THE McKAY EXCHANGE LAW, WORKED OUT FOR WATER ON AQUEOUS ALUMINIUM

An acid bath has taken up aluminium from metal lines, and the dissolved metal is present as the hexaaqua ion Al(H₂O)₆³⁺. Water molecules bound to the ion trade places with free water molecules. The chemical composition does not change, so a total concentration cannot reveal the rate of this traffic. An isotopic label can: water enriched in ¹⁷O is mixed in, and the label spreads from the free water to the bound water.

The McKay law states how the label spreads. If F is the fraction of the isotopic exchange completed at time t, then

ln(1 − F) = −R(a + b)t/(ab).

Here a and b are the concentrations of exchangeable atoms in the two chemical forms, and R is the gross rate at which atoms pass between them. The derivation below uses the aluminium solution as its model, but the algebra holds for any pair of forms that meets the premises.

1. QUANTITIES AND CONVENTIONS

The exchange is written

AX + BX* ⇌ AX* + BX,

where X is the exchanging element and the star marks the labelled isotope. In the model solution X is oxygen, AX is bound water and BX is free water. All oxygen atoms in bound water form pool A, and all oxygen atoms in free water form pool B.

a = concentration of exchangeable X atoms in pool A, labelled or not
b = concentration of exchangeable X atoms in pool B, labelled or not
x = labelled fraction of the atoms in pool A
y = labelled fraction of the atoms in pool B
R = concentration of X atoms passing from A to B per unit time, labelled or not

The concentrations count atoms, not molecules or ions. Each hexaaqua ion holds six exchangeable oxygen atoms, so an aluminium concentration C gives a = 6C. Each free water molecule holds one, so b equals the concentration of free water.

The rate R counts an atom when it has left one pool and joined the other. A water molecule that leaves an ion and returns to it before mixing with the free water is not counted. The exchange of one unlabelled atom for another is counted, although it changes neither x nor y. This is why R is called a gross rate.

2. PREMISES

Premise 1: closed system at chemical equilibrium. Volume, temperature, a and b are constant. All exchangeable atoms are in pool A or pool B, and the amount held in intermediates is set to zero.

Premise 2: no isotope effect. Replacing one isotope by another changes neither a rate nor an equilibrium.

Premise 3: equivalent atoms and well-mixed pools. At any moment, every atom in a pool has the same probability per unit time of passing to the other pool. It does not matter where the atom is, when it arrived or which isotopes are near it.

Premise 4: large numbers. The pools contain so many atoms that average rates describe them, and concentrations can be treated as continuous functions of time.

No premise says how a water molecule leaves or enters the ion, and none requires the labelled fraction to be small.

3. THE GROSS RATE IS THE SAME BOTH WAYS AND CONSTANT

Atoms leave pool A at the rate R. Let R′ be the rate at which atoms enter it from pool B. The total content of pool A then obeys

da/dt = R′ − R.

By premise 1 the left side is zero, so R′ = R.

R is also constant in time. The rate is fixed by the temperature and by the concentrations of the chemical species, each summed over its isotopic variants. These are constant by premise 1. The isotopic composition does change, but by premise 2 it has no influence on R.

If several reaction routes operate together, their contributions add. Let route i carry atoms from A to B at the rate Rᵢ and from B to A at the rate Rᵢ′. Then R = ΣRᵢ = ΣRᵢ′, where the second equality again follows from constant a. The derivation needs these sums and not the separate terms.

4. HOW MUCH LABEL CROSSES

By premise 3 all atoms in pool A share one probability per unit time of leaving. Call it h. The total rate of leaving is ha, so

h = R/a.

The concentration of labelled atoms in pool A is ax. By premise 2 they leave with the same h, and the labelled outflow is

h · ax = Rx.

The same argument for pool B gives a labelled flow Ry from B to A. An event may move one atom or several at once. The result is the same, because it rests on the average chance per atom.

5. A CHECK ON THE SIX-LIGAND ION

One might ask whether the average fraction x is enough, since the ions differ in the number of labelled ligands they carry. The case in which ligands exchange one at a time can be written out in full.

Let pₙ be the fraction of ions with n labelled ligands, where n runs from 0 to 6. Let k be the probability per unit time that a given ligand is replaced by a free water molecule. The replacement is labelled with probability y.

An ion with n labelled ligands loses a label at the rate kn(1 − y), because a labelled ligand must leave and an unlabelled one must enter. It gains a label at the rate k(6 − n)y. Hence

dpₙ/dt = k(n + 1)(1 − y)pₙ₊₁ + k(7 − n)y pₙ₋₁ − k[n(1 − y) + (6 − n)y]pₙ,

with p₋₁ = p₇ = 0.

The mean number of labelled ligands is m = Σn pₙ. Each gain raises n by one and each loss lowers it by one, so

dm/dt = Σ pₙ k[(6 − n)y − n(1 − y)].

In the bracket the terms +ny and −ny cancel, which leaves 6y − n. Since Σpₙ = 1,

dm/dt = k(6y − m).

With m = 6x this becomes dx/dt = k(y − x). Multiplication by a, with R = ka, gives

a dx/dt = R(y − x).

The distribution over the seven kinds of ion has dropped out. This is the balance that the atom count of section 4 also gives, as the next section shows.

6. THE TWO LABEL BALANCES

The change of label in a pool is inflow minus outflow. Since a and b are constant, they can be taken outside the derivatives:

a dx/dt = R(y − x)   (1)

b dy/dt = R(x − y)   (2)

The net flow of label is proportional to the difference between the labelled fractions. It vanishes when x = y, although atoms still cross at the gross rate R in each direction.

7. CONSERVATION OF LABEL

Adding (1) and (2) gives

d(ax + by)/dt = 0.

The total concentration of labelled atoms therefore keeps its starting value. With x₀ and y₀ as the fractions at t = 0, define

z = (ax₀ + by₀)/(a + b).   (3)

This is the labelled fraction of all exchangeable atoms taken together. At every time

ax + by = (a + b)z.   (4)

If the two fractions are equal, (4) requires both to be z. Thus z is the fraction at isotopic equilibrium.

8. ONE EQUATION FOR ONE POOL

Solve (4) for y:

y = [(a + b)z − ax]/b.

Subtract x, written as bx/b:

y − x = [(a + b)z − ax − bx]/b = (a + b)(z − x)/b.

Insert this into (1) and divide by a:

dx/dt = λ(z − x), with λ = R(a + b)/(ab).   (5)

All quantities in λ are constant, so (5) is a linear equation with constant coefficients. Put u = x − z. Since z is constant,

du/dt = −λu.

Multiply u by exp(λt) and differentiate the product:

d[u exp(λt)]/dt = exp(λt)(du/dt + λu) = 0.

The product keeps its starting value u₀ = x₀ − z. Therefore

x = z + (x₀ − z)exp(−λt).   (6)

Because R, a and b are positive, λ is positive, and x tends to z as t grows.

9. THE FRACTION OF EXCHANGE

Let the pools start with different labelled fractions, x₀ ≠ y₀. From (3),

z − x₀ = b(y₀ − x₀)/(a + b),

which is then not zero. The fraction of exchange can be defined as the change so far divided by the complete change:

F = (x − x₀)/(z − x₀).   (7)

F is 0 at the start and tends to 1. Subtracting it from 1 gives

1 − F = (z − x)/(z − x₀).

By (6) the right side equals exp(−λt). Taking the natural logarithm and inserting λ from (5) gives the McKay law:

ln(1 − F) = −R(a + b)t/(ab).   (8)

Pool B gives the same F. Equation (4) can be rearranged to

b(y − z) = −a(x − z).

The deviation of y from z is thus a constant multiple, −a/b, of the deviation of x from z. The multiple cancels in a ratio of deviations, so

(z − y)/(z − y₀) = (z − x)/(z − x₀) = 1 − F.

It follows that either pool may be sampled.

10. HALF-TIME AND THE MEANING OF λ

At the half-time t½ the exchange is half complete, F = 1/2. Equation (8) becomes −ln 2 = −λt½, so

t½ = ln 2 · ab/[R(a + b)].   (9)

Splitting the fraction in λ gives another useful form:

λ = R/a + R/b.   (10)

The first term is the probability per unit time that an atom in pool A leaves it. The second is the same quantity for pool B. The isotopic relaxation rate is their sum, since each transfer alters both pools.

For the aluminium ion, R = ka, where k is the replacement rate of one particular ligand. Equation (10) then reads

λ = k(1 + a/b).   (11)

Two different rates should be kept apart here. One particular ligand is replaced at the rate k, while an ion replaces any one of its six ligands at the rate 6k. The factor 6 is already contained in a = 6C and must not be applied to λ again. In the limit a/b → 0, λ becomes k.

11. READING R FROM A MEASUREMENT

Equation (8) says that a plot of ln(1 − F) against t is a straight line with slope −λ. The gross rate follows as

R = λab/(a + b).   (12)

The instrument need not report x itself. Suppose its signal is S = c + gx, with constants c and g ≠ 0. Let S₀ be the signal at t = 0 and S∞ the signal at isotopic equilibrium. Then

(S − S₀)/(S∞ − S₀) = g(x − x₀)/[g(z − x₀)] = F.

Both calibration constants cancel.

A late first reading does not spoil the slope either. Suppose the clock starts at a time t₁ after mixing, and x₁ is the fraction at that moment. Equation (5) still holds, so its solution from there on is

x − z = (x₁ − z)exp[−λ(t − t₁)].

The starting value has changed and λ has not.

12. WHAT THE CURVE SAYS ABOUT MECHANISM

The mechanism enters (8) through the value of R alone. Two model mechanisms show the consequence.

In the first, a bound water molecule leaves before a free one enters. Let the departure be the rate-determining step, with a constant rate coefficient k₁ per ligand. Then

R = k₁a and λ = k₁(a + b)/b.

In the second, a free water molecule takes part in the rate-determining step. Let the rate be proportional to both concentrations, with a constant coefficient k₂. Then

R = k₂ab and λ = k₂(a + b).

Both give a single exponential in time. At one composition they even give the same curve if k₁ = k₂b. An exponential curve at one composition therefore cannot tell these two mechanisms apart.

A series of compositions can. For each solution, find R from (12) and form R/a. The first model gives R/a = k₁, independent of b. The second gives R/a = k₂b, proportional to b. If both routes operate side by side, R/a = k₁ + k₂b, a straight line in b whose intercept and slope belong to the two routes. This comparison assumes that k₁ and k₂ stay constant as b is varied.

13. NUMERICAL ILLUSTRATION

Consider a model acid bath that contains 500 mol/m³ of aluminium, all of it as Al(H₂O)₆³⁺. Bound and free water together amount to 55000 mol/m³, and no other species holds exchangeable oxygen. These concentrations refer to the bath after the enriched water has been mixed in. At that moment the ¹⁷O fraction is 0.001 in the bound water and 0.02 in the free water. The replacement rate of one ligand is an assumed parameter, k = 1.5 s⁻¹. The results below therefore belong to the model.

Step 1, the pools. Six oxygen atoms per ion give

a = 6C = 3000 mol/m³.

The rest of the water is free:

b = 5.200 × 10⁴ mol/m³.

Step 2, the gross rate.

R = ka = 4500 mol/(m³ s).

Step 3, the relaxation rate and half-time. Equations (5) and (9) give

λ = 1.59 s⁻¹ and t½ = 0.437 s.

Step 4, the final fraction. Equation (3) gives

z = 0.01896.

Step 5, the state at t = 0.5 s. This time lies beyond the half-time, so F must exceed one half. Equation (8) gives

ln(1 − F) = −0.793 and F = 0.548.

From (7), the labelled fraction in the bound water is

x = x₀ + F(z − x₀) = 0.01084.

From (4), the labelled fraction in the free water is

y = [(a + b)z − ax]/b = 0.01943.

The labelled fractions x in the bound water and y in the free water are plotted against the time after mixing, with the aluminium concentration fixed at 500 mol/m³, bound and free water together at 55000 mol/m³, k at 1.5 s⁻¹, and starting fractions of 0.001 and 0.02. The bound water climbs steeply while the much larger pool of free water falls only slightly, and both approach the same value z. At the half-time each has covered half of its own way to z.

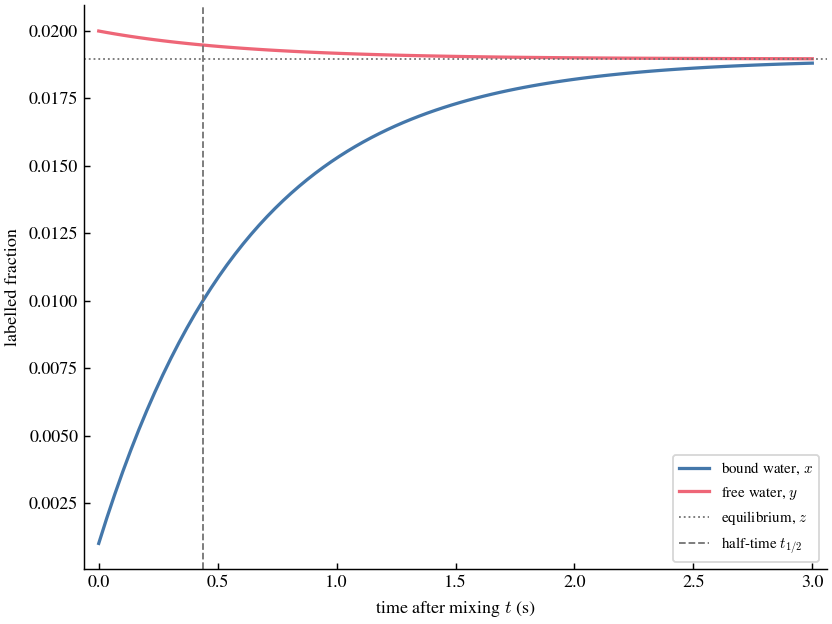

Step 6, the way back to the ligand rate. An engineer who knows the half-time and sets k equal to ln 2/t½ obtains λ instead of k. By (11) this value is too high by the factor

1 + a/b = 1.058.

Dividing λ by this factor returns the ligand replacement rate k = 1.50 s⁻¹.